## Dropping single-step capture from the blurred capture–emission map

Consider a small-area pFinFET with a few independent defects. Each is neutral when stress begins and adds a step $\eta_i$ to the magnitude of the threshold shift when charged. Assume no emission during stress, no capture during recovery, and single-step emission. After stress time $t_s$ and recovery time $t_r$, the shift averaged over repeated cycles is

$$\Delta V=\sum_i\eta_iF_i(t_s)\,e^{-t_r/\tau_{e,i}},$$

where $F_i$ is the probability of capture by time $t_s$. With times in seconds, $x=\ln t_s$ and $y=\ln t_r$, the extracted map is $G=-\partial^2\Delta V/\partial x\,\partial y$. Moments refer to $G$ normalised to unit weight.

### Where the assumption enters

Single-step capture sets $F=1-e^{-t_s/\tau_c}$. Differentiation gives

$$G=\sum_i\eta_iK(x-\ln\tau_{c,i})\,K(y-\ln\tau_{e,i}),\qquad K(u)=e^{u-e^u},$$

which is the true map, a set of points, convolved with $K$ along each axis. Since $\int e^{su}K(u)\,du=\Gamma(1+s)$, the first two derivatives of $\ln\Gamma(1+s)$ at $s=0$ show that each mean shifts by $-\gamma$, with Euler's constant $\gamma=0.5772$, and each variance rises by $\pi^2/6$. The product form leaves the covariance unchanged.

### Capture through an intermediate state

Under stress, let the ground state 0 reach a neutral intermediate state 1 at rate $a$. State 1 returns at rate $b$ or captures a hole at rate $k$, all rates being positive:

$$\dot p_0=-ap_0+bp_1,\qquad \dot p_1=ap_0-(b+k)p_1,\qquad \dot F=kp_1.$$

The decay rates $1/\tau_1<1/\tau_2$ solve $\lambda^2-(a+b+k)\lambda+ak=0$. With $F(0)=\dot F(0)=0$,

$$F=1-\frac{\tau_1e^{-t_s/\tau_1}-\tau_2e^{-t_s/\tau_2}}{\tau_1-\tau_2}.$$

Define $\tau_c$ as the mean capture time, $\tau_1+\tau_2$, and put $\epsilon=\tau_2/\tau_1$. The capture kernel is now $dF/du$ with $u=\ln(t_s/\tau_c)$. Integrating each exponential separately gives

$$\int e^{su}\frac{dF}{du}\,du=\Gamma(1+s)\,\frac{1-\epsilon^{1+s}}{(1-\epsilon)(1+\epsilon)^s}.$$

Differentiating the logarithm at $s=0$ yields the mean $-\gamma+\delta$ and the variance $\pi^2/6-w$, where

$$\delta=-\frac{\epsilon\ln\epsilon}{1-\epsilon}-\ln(1+\epsilon),\qquad w=\frac{\epsilon\ln^2\epsilon}{(1-\epsilon)^2}.$$

The first corrections for small $\epsilon$ are therefore

$$\delta^{(1)}=\epsilon\left(\ln\frac1\epsilon-1\right),\qquad w^{(1)}=\epsilon\ln^2\epsilon.$$

Each defect still contributes a product of a function of $x$ and a function of $y$. The map's covariance thus changes by the $\eta$-weighted covariance of $\delta_i$ with $\ln\tau_{e,i}$, which vanishes if all defects share one $\epsilon$.

### Size for three resolved defects

Take a model device with equal steps and assumed values of $\tau_c$, $\tau_e$ and $\epsilon$:

| Defect | $\tau_c$ (s) | $\tau_e$ (s) | $\epsilon$ | $\delta^{(1)}$ | $\delta$ | $w^{(1)}$ | $w$ |
|---|---|---|---|---|---|---|---|
| A | 10⁻⁵ | 0.001 | 0.001 | 0.00591 | 0.00592 | 0.0477 | 0.0478 |
| B | 0.01 | 100 | 0.01 | 0.0361 | 0.0366 | 0.212 | 0.216 |
| C | 10 | 1 | 0.1 | 0.130 | 0.161 | 0.530 | 0.655 |

The squared logarithm amplifies a fast step: in defect B, $\tau_2$ is 1.0% of $\tau_1$, yet the peak's variance along $x$ falls by 13%. For defect C it falls by 40%, and adding $\gamma$ to the peak's centroid overestimates $\tau_c$ by 17%. The covariance of the whole map, 15.9 for the true points, rises by 0.094.

Subtracting $\pi^2/6$ from the variance along $x$ of an isolated peak leaves $-w$. A negative remainder therefore rules out single-step capture for that defect.

The plot below shows the variance loss $w$ and the mean shift $\delta$, which depend on $\epsilon$ alone, together with their first corrections; the points mark defects A, B and C from left to right. Over the whole range shown, $w$ exceeds $\delta$. The first corrections follow the exact curves closely up to defect B at $\epsilon=0.01$ and then fall below them, with $w^{(1)}$ too small by 19% for defect C at $\epsilon=0.1$.

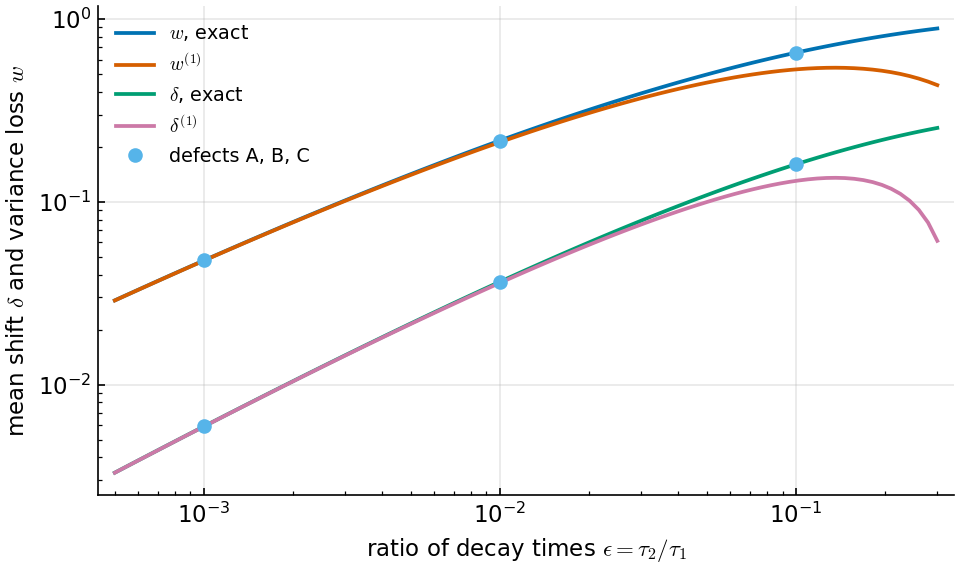

